# Static optomechanical bistability: threshold and response

**The passage under comment.** A cavity with photon number $n$ is coupled to a mechanical mode. Its steady states obey

$$n\left[\left(\Delta+\frac{2g_0^2}{\Omega}n\right)^2+\frac{\kappa^2}{4}\right]=n_{\max}\frac{\kappa^2}{4}.$$

Three distinct steady states require

$$\Delta<-\frac{\sqrt3}{2}\kappa,\qquad \frac{g_0^2n_{\max}}{\Omega\kappa}>\frac{2}{3\sqrt3},$$

and the middle one has negative total stiffness.

## Comments on the result

**Beside "$\Delta$, $\kappa$, $n_{\max}$".** The model is a silicon nitride membrane in a high-finesse cavity. Its displacement $x$ is measured from the rest position in the dark. The spring is harmonic, with stiffness $k=m\Omega^2$, and the cavity frequency is linear in displacement, $\omega_c-Gx$. Field and displacement are replaced by their classical mean values. The detuning is $\Delta=\omega_L-\omega_c$, so a red-detuned laser has $\Delta<0$. The energy decay rate is $\kappa=\kappa_0+\kappa_1$, with $\kappa_1$ from the input mirror and $\kappa_0$ from all other losses. With $|a|^2=n$ and input power $P$,

$$\dot a=\left[i(\Delta+Gx)-\frac{\kappa}{2}\right]a+\sqrt{\kappa_1}\,a_{\rm in},\qquad |a_{\rm in}|^2=\frac{P}{\hbar\omega_L}.$$

Setting $\dot a=0$ gives a Lorentzian in $\Delta+Gx$ whose peak is

$$n_{\max}=\frac{4\kappa_1P}{\hbar\omega_L\kappa^2}.$$

Thus $n_{\max}$ itself depends on $\kappa$ when the power is held fixed.

**Beside "$2g_0^2/\Omega$".** The field energy $\hbar(\omega_c-Gx)n$ exerts the force $\hbar Gn$, so $x=\hbar Gn/k$ at rest. With $g_0=G\sqrt{\hbar/(2m\Omega)}$,

$$\frac{2g_0^2}{\Omega}=\frac{\hbar G^2}{m\Omega^2}=\frac{\hbar G^2}{k}.$$

The mass has dropped out. The frequency shift $Gx=\hbar G^2n/k$ is positive for either sign of $G$.

**Beside the cubic.** Define

$$\delta=-\frac{2\Delta}{\kappa},\qquad s=\frac{2Gx}{\kappa}=\frac{4g_0^2n}{\Omega\kappa},\qquad p=\frac{4g_0^2n_{\max}}{\Omega\kappa}.$$

The steady-state equation becomes

$$h(s)\equiv s\left[1+(s-\delta)^2\right]=p.$$

**Beside "$2/(3\sqrt3)$".** For $G>0$, the net force in units of $k\kappa/(2G)$ is

$$f(s)=-s+\frac{p}{1+(s-\delta)^2}.$$

With $w=s-\delta$, the total stiffness $K$ follows from the slope:

$$\frac{K}{k}=-f'(s)=1+\frac{2pw}{(1+w^2)^2}.$$

Light softens the spring where $w<0$. The softening factor $-2w/(1+w^2)^2$ is stationary where $1+w^2=4w^2$. Its maximum, at $w=-1/\sqrt3$, is $3\sqrt3/8$.

If $p\le 8/(3\sqrt3)$, then $f'\le0$, with equality at no more than one point. Hence $f$ decreases strictly and has one zero at every detuning.

If $p>8/(3\sqrt3)$, the choice $\delta=3p/4+1/\sqrt3$ places an equilibrium at $w=-1/\sqrt3$, where $f'>0$. Since $f(0)>0$ and $f$ is negative at large $s$, there is another zero on each side. A cubic has no more than three, so there are three. Dividing the threshold in $p$ by 4 gives $2/(3\sqrt3)$.

**Beside "$-\sqrt3\kappa/2$".** Three distinct positive roots require $h$ to turn twice at positive $s$. Its slope is

$$h'(s)=3s^2-4\delta s+\delta^2+1,$$

with zeros

$$s_\mp=\frac{2\delta\mp\sqrt{\delta^2-3}}{3}.$$

They are real and distinct for $|\delta|>\sqrt3$, and positive for $\delta>0$. This gives $\delta>\sqrt3$. At $\delta=\sqrt3$ and the threshold drive, all three roots merge at $s=2/\sqrt3$.

**Beside "require".** The two inequalities are necessary; together they are not sufficient at a chosen detuning. There, the drive must lie between the two turning values:

$$p_-(\delta)<p<p_+(\delta),\qquad p_-=h(s_+),\quad p_+=h(s_-).$$

Because $h'=0$ at a turning point, each value changes with detuning as

$$\frac{dp_\pm}{d\delta}=2s(\delta-s)>0,$$

where $s=s_-$ for $p_+$ and $s=s_+$ for $p_-$. The sign follows from $\sqrt{\delta^2-3}<\delta$, which makes both $s_\mp$ smaller than $\delta$.

**Beside "negative total stiffness".** At an equilibrium $p=s(1+w^2)$, so

$$\frac{K}{k}=\frac{h'(s)}{1+(s-\delta)^2}.$$

The middle root lies between $s_-$ and $s_+$, where $h'<0$. The outer roots have $h'>0$. This sign decides static stability; optical damping is a separate condition and is not treated here.

## The question of response

The assumed membrane parameters are $k=$ 400 N/m, $m=$ 10⁻¹¹ kg and $G=$ 10¹⁷ m⁻¹ s⁻¹. The assumed decay rates are $\kappa_0=$ 8 × 10⁵ s⁻¹ and $\kappa_1=$ 2 × 10⁵ s⁻¹. The laser has a vacuum wavelength of 1064 nm and delivers 100 μW.

Let $P_c$ be the power above which some detuning gives three steady states. **Predict the sign and size of its change** when one condition is altered:

1. Internal loss rises to $\kappa_0=$ 10⁶ s⁻¹.
2. The stiffness rises by 10 % at fixed mass.
3. The mass doubles at fixed stiffness.
4. $G$ is halved, or its sign is reversed.
5. The input-mirror rate $\kappa_1$ is doubled, or quadrupled.

Finally, hold the power and start from a red detuning $|\Delta|=$ 1.1 × 10⁶ s⁻¹:

6. What happens to the steady states when $|\Delta|$ becomes 10⁶ s⁻¹, or 1.3 × 10⁶ s⁻¹?

In each case, all parameters not named stay fixed. In change 6 the cavity resonance moves while the laser frequency stays fixed.

## Comments that answer it

**The formula behind changes 1 to 5.** Inserting $n_{\max}$ and $2g_0^2/\Omega=\hbar G^2/k$ into $p$ gives

$$p=\frac{8G^2\kappa_1P}{k\kappa^3\omega_L},\qquad P_c=\frac{k\,\omega_L\,\kappa^3}{3\sqrt3\,\kappa_1G^2}.$$

Planck's constant cancels: the photon number for a given power contains $1/\hbar$, and the shift per photon contains $\hbar$. The model's starting value is $P_c=$ 68.1 μW, corresponding to $n_{\max}=$ 2.92 × 10⁸. The working power exceeds $P_c$, so a bistable range of detuning exists.

**1. More internal loss.**
*Reasoning.* The threshold rises for two reasons. A broader line needs a larger optical shift, which raises the required $n_{\max}$ in proportion to $\kappa$. The same power also supplies a smaller peak photon number, in proportion to $1/\kappa^2$.
*Calculation.* The factors combine to $\kappa^3$. The total rate grows by the factor 1.20, and $P_c$ by 1.73, to 118 μW. This exceeds the working power, so one steady state remains at every detuning.

**2. A stiffer membrane.**
*Reasoning.* The same light force moves the membrane less, so more power is needed.
*Calculation.* $P_c\propto k$ gives a rise of 10 %, to 75.0 μW. Bistability survives at the working power. Reading the condition as $P_c\propto\Omega$ would predict 4.88 %, because it would hold $g_0$ fixed. At fixed $m$ and $G$, however, $g_0^2\propto1/\Omega$, and the threshold varies as $\Omega^2$.

**3. A heavier membrane.**
*Reasoning.* A static displacement is set by force and stiffness. Inertia does not enter.
*Calculation.* Doubling $m$ divides both $\Omega$ and $g_0^2$ by $\sqrt2$. Their ratio is unchanged, and so is $P_c$. The smaller single-photon coupling does not raise this threshold.

**4. A weaker or reversed coupling.**
*Reasoning.* $G$ acts twice: it converts photons into force and displacement into frequency shift. Halving it weakens both steps. Reversing it changes both signs, leaving the shift positive.
*Calculation.* $P_c\propto1/G^2$, so halving $G$ multiplies the threshold by 4, to 273 μW. The working power no longer suffices. Reversal changes nothing in $P_c$.

**5. A more open input mirror.**
*Reasoning.* Two effects compete: more light enters, but the line broadens. The relative change of the threshold is

$$\frac{d\ln P_c}{d\ln\kappa_1}=\frac{3\kappa_1}{\kappa}-1.$$

The first effect wins while $\kappa_1<\kappa/3$, equivalently $\kappa_1<\kappa_0/2$. The membrane starts on that side, so a small opening lowers the threshold.
*Calculation.* Doubling $\kappa_1$ brings it to the optimum $\kappa_0/2$ and lowers $P_c$ by 13.6 %, to 58.9 μW. Quadrupling it passes the optimum and raises $P_c$ by 2.40 % relative to the start. The sign of the response therefore depends on the size of the change.

**6. A different detuning.**
*Reasoning.* At fixed power, $p$ stays fixed while both turning values $p_\pm$ move. Towards resonance they fall. Once $p_+$ drops below $p$, the dim and middle states have merged and the bright state remains. Further to the red both values rise. Once $p_-$ exceeds $p$, the bright and middle states have merged and the dim state remains. More red detuning can therefore destroy bistability even though $\Delta<-\sqrt3\kappa/2$ still holds.

*Calculation.* Here $p=$ 2.26. Solving $p_+(\delta)=p$ and $p_-(\delta)=p$ gives the bistable range

1.06 × 10⁶ s⁻¹ $<|\Delta|<$ 1.19 × 10⁶ s⁻¹.

The starting detuning lies inside it. The three photon numbers and relative stiffnesses are:

- dim: $n=$ 1.30 × 10⁸, $K/k=$ 0.368
- middle: $n=$ 2.77 × 10⁸, $K/k=$ −0.396
- bright: $n=$ 4.27 × 10⁸, $K/k=$ 1.24

At $|\Delta|=$ 10⁶ s⁻¹ the single state has $n=$ 4.14 × 10⁸, which is 3.18 times the starting dim value. At $|\Delta|=$ 1.3 × 10⁶ s⁻¹ the single state has $n=$ 7.24 × 10⁷, which is 0.169 times the starting bright value. Both new detunings satisfy the two necessary inequalities, yet neither gives three states: the drive lies above the window in the first case and below it in the second.

Three steady states exist only in the wedge between the two curves, which opens at the threshold and rises towards larger red detuning. Of the three detunings marked at the working power of 100 μW, only the middle one, the starting point, lies inside. The curves show the turning values $p_\pm$ converted to input power, with $k=$ 400 N/m, $G=$ 10¹⁷ m⁻¹ s⁻¹, $\kappa_0=$ 8 × 10⁵ s⁻¹, $\kappa_1=$ 2 × 10⁵ s⁻¹ and the laser wavelength of 1064 nm held fixed.

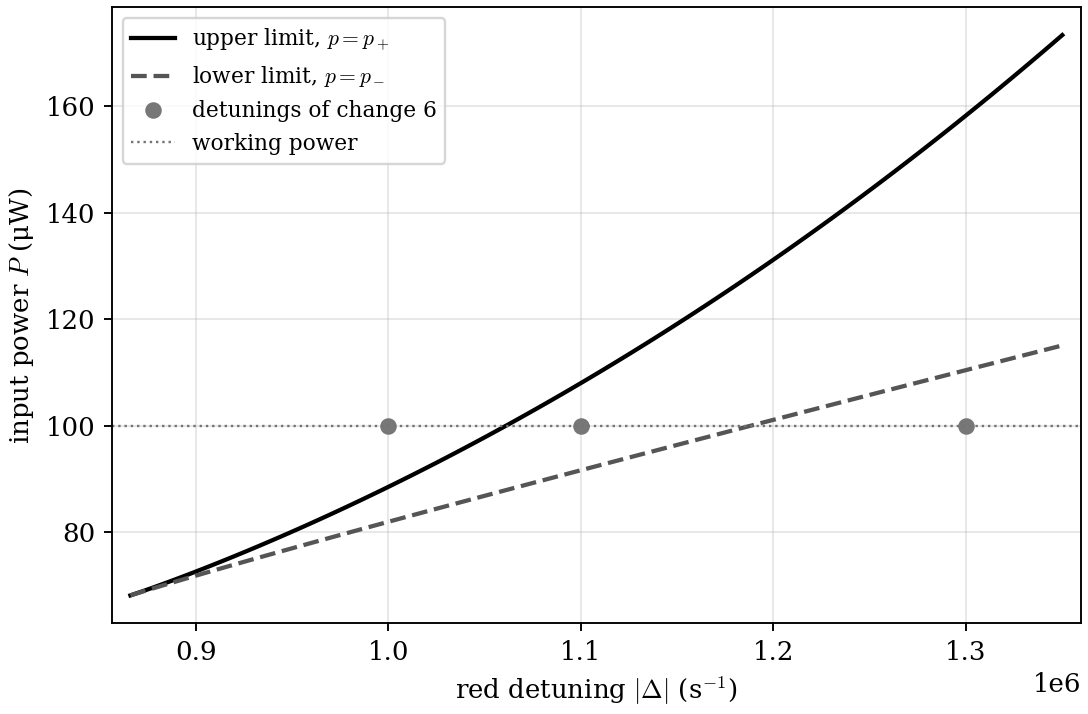

